# The isomer shift in a two-orbital model: europium in EuO against Eu₂O₃

## 1. The statement and my conventions

I want the smallest quantum model whose closed-form solution gives the Mössbauer isomer shift in the form

$$
\delta=\frac{c}{E_\gamma}\,K\,\Delta\langle r^2\rangle\,\big[\rho_A(0)-\rho_S(0)\big],
\qquad K=\frac{2\pi}{3}Zk,\qquad k=\frac{e^2}{4\pi\varepsilon_0}. \tag{1}
$$

The labels $A$ and $S$ stand for absorber and source, and $E_\gamma$ is the photon energy. The density $\rho$ is the number density of electrons, positive and summed over spin. The nuclear charge is $Ze$, and $\Delta\langle r^2\rangle=\langle r^2\rangle_{\rm e}-\langle r^2\rangle_{\rm g}$ is the mean-square charge radius of the excited nuclear state minus that of the ground state. The shift $\delta$ is the velocity of the source at resonance, counted positive when the source approaches the absorber.

I work from four premises.

1. The nucleus is clamped at the origin, without recoil or thermal motion. It has two states, g and e, which the electrons do not mix.
2. In each state the nuclear charge is spherically symmetric and lies inside a ball of radius $b$.
3. The electron density is constant inside that ball.
4. The line connects the electronic ground state around nucleus g with the electronic ground state around nucleus e.

Sections 2 to 7 use all four. In section 8 I replace the third by a density obtained from the Dirac equation.

## 2. The monopole integral

Let $V(r)$ be the potential energy of an electron in the field of the nucleus, zero at infinity. I split off the point-charge part and write $V=-Zk/r+v(r)$.

I first put the whole charge on a thin shell of radius $r'$. By Gauss's law $V=-Zk/r'$ inside the shell and $V=-Zk/r$ outside. The difference $v$ is then $Zk(1/r-1/r')$ inside and zero outside, and its volume integral is

$$
\int v\,d^3r=4\pi Zk\int_0^{r'}\Big(r-\frac{r^2}{r'}\Big)dr=\frac{2\pi}{3}Zk\,r'^2 .
$$

Any spherical charge distribution is a superposition of such shells, and $v$ is linear in the charge. Averaging over the shells gives, for nuclear state $n={\rm g},{\rm e}$,

$$
\int v_n\,d^3r=K\langle r^2\rangle_n,\qquad v_n(r)=0\ \text{ for } r>b. \tag{2}
$$

The integral is positive, so spreading the nuclear charge raises the energy of an electron of constant density. The shape of the distribution enters (2) through its second moment alone.

For a uniformly charged sphere of radius $R$,

$$
V(r)=-\frac{Zk}{2R}\Big(3-\frac{r^2}{R^2}\Big)\quad(r\le R),\qquad \langle r^2\rangle=\frac35R^2 . \tag{3}
$$

When the two states are spheres of radii $R_{\rm g}$ and $R_{\rm e}$, I define $R=(R_{\rm e}+R_{\rm g})/2$ and $\Delta R=R_{\rm e}-R_{\rm g}$. Then $R_{\rm e}^2-R_{\rm g}^2=2R\,\Delta R$ without any expansion, and

$$
\Delta\langle r^2\rangle=\frac65R^2\,\frac{\Delta R}{R},\qquad
K\,\Delta\langle r^2\rangle=\frac{4\pi}{5}Zk\,R^2\,\frac{\Delta R}{R}. \tag{4}
$$

## 3. The model

A transition needs two nuclear states. A single orbital of fixed shape and fixed occupation has the same density in every solid and gives no shift. At fixed electron number I therefore need two orbitals, which I take real and orthonormal:

- a metal orbital $\phi_s$, constant inside the ball, with $\phi_s^2=\rho_s$ there;
- a ligand orbital $\phi_L$, which vanishes inside the ball.

Two electrons of opposite spin occupy this space and do not interact with each other. All other electrons are frozen, and I take their density in the ball to be the same in both solids. Their contribution to the transition energy is then a common constant. I include it in $E_0$, the transition energy without the two active electrons.

For a point nucleus I put the ligand level at zero and the metal level at $D$, and I couple them by a hopping element $-t$ with $t>0$. The finite nucleus adds the matrix of $v_n$. Since $v_n$ vanishes outside the ball and $\phi_L$ vanishes inside it, both matrix elements containing $\phi_L$ are zero. The remaining one follows from (2):

$$
u_n=\langle\phi_s|v_n|\phi_s\rangle=K\rho_s\langle r^2\rangle_n,\qquad
\Delta u=u_{\rm e}-u_{\rm g}=K\rho_s\,\Delta\langle r^2\rangle. \tag{5}
$$

By premise 1 the Hamiltonian has one block for each nuclear state. In the basis $(\phi_s,\phi_L)$ the one-electron matrix of block $n$ is

$$
h(x_n)=\begin{pmatrix}x_n&-t\\-t&0\end{pmatrix},\qquad x_n=D+u_n . \tag{6}
$$

The chemistry enters through $D$. With oxide ions counted as O²⁻, charge neutrality makes europium divalent in EuO and trivalent in Eu₂O₃. I represent each solid by one site, with an assumed frozen shell $4f^7$ for the EuO absorber and $4f^6$ for the Eu₂O₃ source. The $f$ electrons have no density in the ball. Each of them repels an electron in $\phi_s$ and raises that level by $U>0$, so

$$
D_A=D_S+U .
$$

The parameters $t$ and $\rho_s$ are common to both sites. The two model solids thus differ in one matrix element, and the two nuclear states differ in the same matrix element.

## 4. Solution in closed form

The eigenvalues of (6) satisfy $\lambda(\lambda-x)=t^2$. With $W(x)=\sqrt{x^2+4t^2}$ the lower one is $\lambda=(x-W)/2$, and its eigenvector is proportional to $\big(t,\,(x+W)/2\big)$. The weight of $\phi_s$ in the normalised eigenvector is

$$
\frac{4t^2}{4t^2+(x+W)^2}=\frac{W^2-x^2}{2W(W+x)}=\frac12\Big(1-\frac{x}{W}\Big).
$$

Both electrons occupy this orbital. The electronic energy, the occupation of $\phi_s$ and the active density at the nucleus are therefore

$$
\mathcal E(x)=x-W,\qquad N(x)=1-\frac{x}{W},\qquad \rho(0)=\rho_sN(x). \tag{7}
$$

The occupation lies between 0 and 2. Differentiating (7) gives two relations that I need below:

$$
\frac{d\mathcal E}{dx}=N,\qquad
\chi(x)\equiv-\frac{dN}{dx}=\frac{4t^2}{W^3},\qquad 0<\chi\le\frac1{2t}. \tag{8}
$$

The upper bound follows from $W\ge2t$. Since $\chi$ is positive, raising the metal level moves charge from the metal to the ligand.

By premise 4 the transition energy at site $X=A,S$ is

$$
E_X=E_0+\mathcal E(x_{\rm e})-\mathcal E(x_{\rm g}),
$$

with $x_{\rm e}$ and $x_{\rm g}$ evaluated at $D=D_X$. I write $W_n=W(x_n)$ and remove the difference of square roots by

$$
W_{\rm e}-W_{\rm g}=\frac{x_{\rm e}^2-x_{\rm g}^2}{W_{\rm e}+W_{\rm g}}
=\Delta u\,\frac{x_{\rm e}+x_{\rm g}}{W_{\rm e}+W_{\rm g}} .
$$

The factor $\Delta u$ now comes out of the whole electronic contribution:

$$
E_X=E_0+\Delta u\,\bar N_X,\qquad
\bar N=1-\frac{x_{\rm e}+x_{\rm g}}{W_{\rm e}+W_{\rm g}} . \tag{9}
$$

To interpret $\bar N$ I use $W_nN(x_n)=W_n-x_n$ from (7), and separately I integrate the first relation in (8). This gives two further forms:

$$
\bar N=\frac{W_{\rm e}N(x_{\rm e})+W_{\rm g}N(x_{\rm g})}{W_{\rm e}+W_{\rm g}}
=\int_0^1N(x_{\rm g}+\sigma\,\Delta u)\,d\sigma . \tag{10}
$$

So $\bar N$ is a weighted mean of the occupations before and after the nuclear transition. It is also the average occupation along a straight path from one nuclear potential to the other. I call $\bar\rho_X=\rho_s\bar N_X$ the mean contact density of site $X$. Subtracting (9) for the source from (9) for the absorber removes $E_0$, and (5) turns the remainder into

$$
E_A-E_S=K\,\Delta\langle r^2\rangle\,(\bar\rho_A-\bar\rho_S). \tag{11}
$$

## 5. From energies to a velocity

The source moves along the line of sight towards the absorber with velocity $\beta c$. By the relativistic Doppler formula, the absorber receives photons of energy $E_S\sqrt{(1+\beta)/(1-\beta)}$. I set this equal to $E_A$, square, and solve for $\beta$:

$$
\beta=\frac{E_A^2-E_S^2}{E_A^2+E_S^2}=\frac{E_A-E_S}{E_\gamma},\qquad
E_\gamma\equiv\frac{E_A^2+E_S^2}{E_A+E_S}. \tag{12}
$$

The energy $E_\gamma$ defined here is a weighted mean of $E_A$ and $E_S$. By (9) and $0<\bar N<2$, it differs from $E_0$ by less than $2|\Delta u|$. With $\delta=\beta c$, equations (11) and (12) give

$$
\boxed{\;\delta=\frac{c}{E_\gamma}\,\frac{2\pi}{3}\,\frac{Ze^2}{4\pi\varepsilon_0}\,\Delta\langle r^2\rangle\,(\bar\rho_A-\bar\rho_S)\;} \tag{13}
$$

For uniform spheres, (4) turns this into

$$
\delta=\frac{c}{E_\gamma}\,\frac{4\pi}{5}\,\frac{Ze^2}{4\pi\varepsilon_0}\,R^2\,\frac{\Delta R}{R}\,(\bar\rho_A-\bar\rho_S). \tag{14}
$$

I have expanded in nothing, so (13) and (14) are exact within the model. In terms of occupations they read

$$
\delta=C\,(\bar N_A-\bar N_S),\qquad C=\frac{c\,\Delta u}{E_\gamma}. \tag{15}
$$

The velocity $C$ is the shift per electron added to $\phi_s$, and $|\delta|<2|C|$.

The sign follows from (8) and (10). Because $N$ decreases with $x$, its average $\bar N$ decreases with $D$. The additional $f$ electron of the absorber therefore gives $\bar N_A<\bar N_S$. If the excited nucleus is the larger one, $\delta$ is negative, and the source has to recede from the absorber to reach resonance. The shift vanishes for $U=0$, where the sites are alike, and for $\Delta\langle r^2\rangle=0$, where the two blocks are alike.

## 6. Comparison with the general statement

I now keep the four premises and drop the two-orbital basis. Let $H_{\rm g}$ be the Hamiltonian of any number of interacting electrons around the nucleus in state g. I connect it to the Hamiltonian for state e by

$$
H(\sigma)=H_{\rm g}+\sigma\sum_i\big[v_{\rm e}(r_i)-v_{\rm g}(r_i)\big],\qquad 0\le\sigma\le1 .
$$

I assume a normalised, nondegenerate electronic state that is differentiable in $\sigma$, with density $\rho_\sigma$. The Hellmann–Feynman theorem, premise 3 and equation (2) then give

$$
\frac{d\mathcal E}{d\sigma}=\int\rho_\sigma\,(v_{\rm e}-v_{\rm g})\,d^3r=K\,\Delta\langle r^2\rangle\,\rho_\sigma(0).
$$

Integration over the path yields

$$
\mathcal E_{\rm e}-\mathcal E_{\rm g}=K\,\Delta\langle r^2\rangle\int_0^1\rho_\sigma(0)\,d\sigma . \tag{16}
$$

Taking absorber minus source and using (12) gives (1), with each $\rho(0)$ understood as the path average in (16). In the model the active density is $\rho_\sigma(0)=\rho_sN(x_{\rm g}+\sigma\Delta u)$, so that (10) is this average in closed form. The frozen density cancels between the two solids. The prefactor in (13) agrees with that in (1) because both come from the electrostatic integral (2), which contains no electronic parameter.

First-order perturbation theory replaces the path average by the density of one reference state, and the model lets me compute the error of this step. I compare two choices, holding $E_\gamma$ fixed and taking $\Delta u>0$:

- $\delta_{\rm g}$ is (15) with $N(D+u_{\rm g})$, the occupation for the finite nucleus in its ground state;
- $\delta_0$ is (15) with $N(D)$, the occupation for a point nucleus in the same basis.

Put $\bar u=(u_{\rm e}+u_{\rm g})/2$. Expanding (10) to first order in $u_{\rm g}$ and $u_{\rm e}$ gives $\bar N\simeq N(D)-\chi(D)\,\bar u$, while $N(D+u_{\rm g})\simeq N(D)-\chi(D)\,u_{\rm g}$. To this order,

$$
\delta_{\rm g}-\delta\simeq C\,\big[\chi(D_A)-\chi(D_S)\big]\frac{\Delta u}{2},\qquad
\delta_0-\delta\simeq C\,\big[\chi(D_A)-\chi(D_S)\big]\,\bar u . \tag{17}
$$

I can also bound both errors to all orders. By (8) and (10), at each site $N(D+u_{\rm g})-\bar N$ lies between 0 and $\Delta u/4t$, and $N(D)-\bar N$ lies between 0 and $\bar u/2t$. The difference of two numbers from one interval cannot exceed the length of that interval, so

$$
|\delta_{\rm g}-\delta|\le C\,\frac{\Delta u}{4t},\qquad
|\delta_0-\delta|\le C\,\frac{\bar u}{2t}. \tag{18}
$$

The error of the first choice is governed by the change in nuclear size, and that of the second by the whole nuclear size.

## 7. Numbers

I take $Z$ = 63 for europium. The other parameters of the model are assumed round values, so the shifts below belong to the model and are not measured properties of ¹⁵¹Eu or its oxides.

| Assumed parameter | Value |
|---|---|
| transition energy $E_0$ | 22 keV |
| mean radius $R$ of the uniform sphere | 6.4 fm |
| relative change $\Delta R/R$ | 0.0004 |
| density $\rho_s$ of one electron in $\phi_s$ | 100 $a_0^{-3}$ |
| hopping $t$ | 2 eV |
| level offset $D_S$ of the source | 2 eV |
| repulsion $U$ per $f$ electron | 3 eV |

Here $a_0$ is the Bohr radius. Equation (4) gives $\Delta\langle r^2\rangle$ = 0.0197 fm². By (5), the finite size of the ground-state nucleus raises the metal level by $u_{\rm g}$ = 3.15 meV, and nuclear excitation raises it by a further $\Delta u$ = 2.52 × 10⁻⁶ eV. The relative difference between $E_\gamma$ and $E_0$ is below $2\Delta u/E_0$ = 2.3 × 10⁻¹⁰.

Equation (9) gives the following values at the two sites.

| Quantity | Source (model Eu₂O₃) | Absorber (model EuO) |
|---|---|---|
| $D$ in eV | 2.0 | 5.0 |
| $\bar N$ | 0.5522 | 0.2189 |
| $\bar\rho$ in $a_0^{-3}$ | 55.22 | 21.89 |
| $E_X-E_0$ in eV | 1.39 × 10⁻⁶ | 5.52 × 10⁻⁷ |
| $\chi(D)$ in eV⁻¹ | 0.179 | 0.0609 |

The contact densities differ by $\bar\rho_A-\bar\rho_S$ = −33.3 $a_0^{-3}$, and the transition energies by $E_A-E_S$ = −8.40 × 10⁻⁷ eV. The shift per electron is $C$ = 34.4 mm/s, and the isomer shift of the model is

$\delta$ = **−11.45 mm/s**.

It is negative, as section 5 requires for $U>0$ and $\Delta R>0$. Diagonalising the four matrices (6) numerically, two for each site, and solving the Doppler condition gives the same velocity.

The two first-order versions of (1) compare with it as follows, with all entries in mm/s.

| Reference density | Error from (7) and (15) | Estimate (17) | Bound (18) on its magnitude |
|---|---|---|---|
| finite nucleus, state g | −5.10 × 10⁻⁶ | −5.11 × 10⁻⁶ | 1.08 × 10⁻⁵ |
| point nucleus | −0.0128 | −0.0128 | 0.0271 |

With the ground-state density, the first-order formula reproduces the model's shift to better than one part in a million. With the point-nucleus occupation the relative error is 0.0011.

The coefficient of the density difference in (13) is 0.344 mm/s for each $a_0^{-3}$. I use it to ask whether the one electron that distinguishes the two valences could give a shift of this size if it were spread evenly through the crystal. The compiled lattice constant of rock-salt EuO is $a$ = 5.144 Å (listed by Söllinger 2010), and the cubic cell holds four formula units. One electron per formula unit is then a density $4/a^3$ = 0.00435 $a_0^{-3}$. With my model nucleus it gives a shift of 0.00150 mm/s, less than a thousandth of $|\delta|$. The model's shift comes instead from moving 0.333 of an electron out of an orbital whose density at the nucleus is 2.3 × 10⁴ times that uniform value.

Compared with the assumed hopping $t$ = 2 eV, the weaker hoppings 1 eV and 0.5 eV give a deeper and narrower minimum when I plot the shift (13) against $D_S$, holding $U$ = 3 eV and the other parameters fixed. Each minimum lies near $D_S=-U/2$, where the additional $f$ electron lifts the metal level from below the ligand level to above it, and stays short of the bound $-2C$ = −68.7 mm/s for the transfer of both electrons. Far to either side $\phi_s$ is nearly full or nearly empty in both solids, and the shift tends to zero.

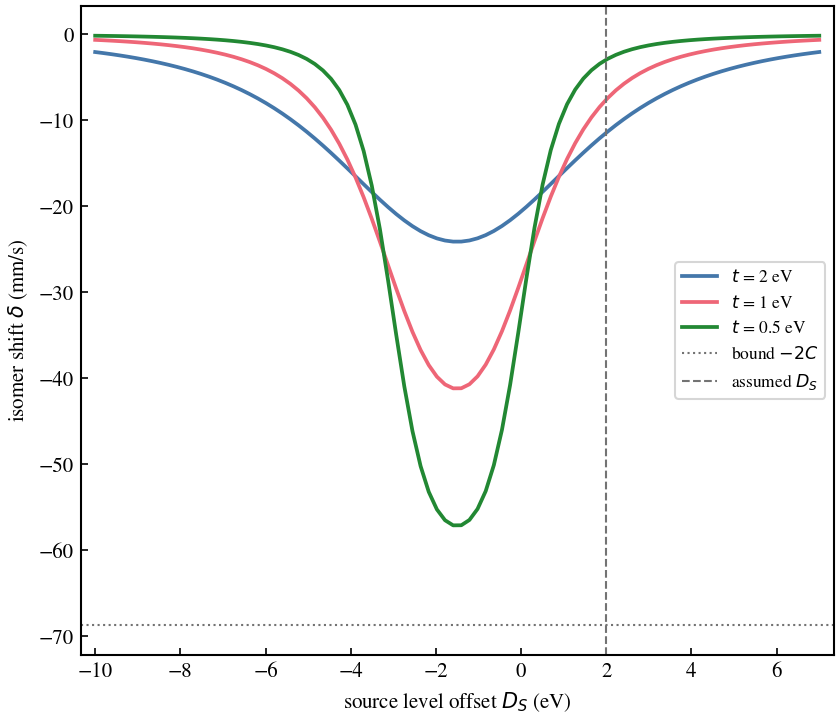

## 8. A density that varies across the nucleus

To test premise 3, I keep the uniform sphere and let the spherically averaged density depend on $r$. From (3),

$$
\frac{\partial V}{\partial R}=\frac{3Zk}{2R^2}\Big(1-\frac{r^2}{R^2}\Big)\quad(r<R),
$$

and the derivative is zero outside. With $y=r/R$, the Hellmann–Feynman theorem gives

$$
\frac{d\mathcal E}{dR}=\frac{4\pi}{5}Zk\,R\,\rho_{\rm eff},\qquad
\rho_{\rm eff}=\frac{15}{2}\int_0^1\rho(Ry)\,y^2(1-y^2)\,dy . \tag{19}
$$

The weight in (19) integrates to one. To first order in $\Delta R$, equation (14) therefore holds for a varying density, with $\rho_{\rm eff}$ in place of the contact density.

For the shape of $\rho$ I take an $s_{1/2}$ Dirac orbital with large and small radial components $G$ and $F$, so that $\rho\propto G^2+F^2$. Inside the nucleus $|V|$ is at least $Zk/R$ = 14.2 MeV. I assume that the orbital energy, measured from the rest energy $mc^2$, and the potential of the other electrons are small against this, and I drop both. With $\zeta=Z\alpha$, where $\alpha=k/\hbar c$, and $\mu=2mcR/\hbar$, the radial equations become

$$
\frac{dG}{dy}=(\mu+w)F,\qquad \frac1{y^2}\frac{d(y^2F)}{dy}=-wG,\qquad w=\frac{\zeta}{2}(3-y^2).
$$

I count $\zeta$ and $\mu$ as first-order quantities and iterate from the regular solution with $G(0)=1$. Putting $G=1$ into the second equation gives $F$, and putting that into the first gives $G$:

$$
F\simeq-\zeta\Big(\frac y2-\frac{y^3}{10}\Big),\qquad
G\simeq1-\mu\zeta\Big(\frac{y^2}{4}-\frac{y^4}{40}\Big)-\zeta^2\Big(\frac{3y^2}{8}-\frac{y^4}{10}+\frac{y^6}{120}\Big).
$$

Through second order the density is

$$
\frac{\rho(Ry)}{\rho(0)}\simeq1-\zeta^2\Big(\frac{y^2}{2}-\frac{y^4}{10}+\frac{y^6}{150}\Big)-\mu\zeta\Big(\frac{y^2}{2}-\frac{y^4}{20}\Big).
$$

The averages of $y^2$, $y^4$ and $y^6$ with the weight in (19) are $3/7$, $5/21$ and $5/33$. Hence

$$
q\equiv\frac{\rho_{\rm eff}}{\rho(0)}\simeq1-\Big(\frac3{14}-\frac1{42}+\frac1{990}\Big)\zeta^2-\Big(\frac3{14}-\frac1{84}\Big)\mu\zeta . \tag{20}
$$

This factor depends on $Z$ and $R$ and contains no chemical parameter. When the density difference at the nucleus comes from such $s_{1/2}$ orbitals, $q$ is common to source and absorber and multiplies the right-hand side of (1). The shift stays proportional to $\rho_A(0)-\rho_S(0)$.

For my model nucleus $\zeta$ = 0.460 and $\mu$ = 0.0331, which gives $q$ = 0.956 through second order. For the same two central densities the shift becomes −11.0 mm/s. This change is more than ten times either of the first-order errors in section 7, so of the corrections computed here the variation of the density across the nucleus is the largest.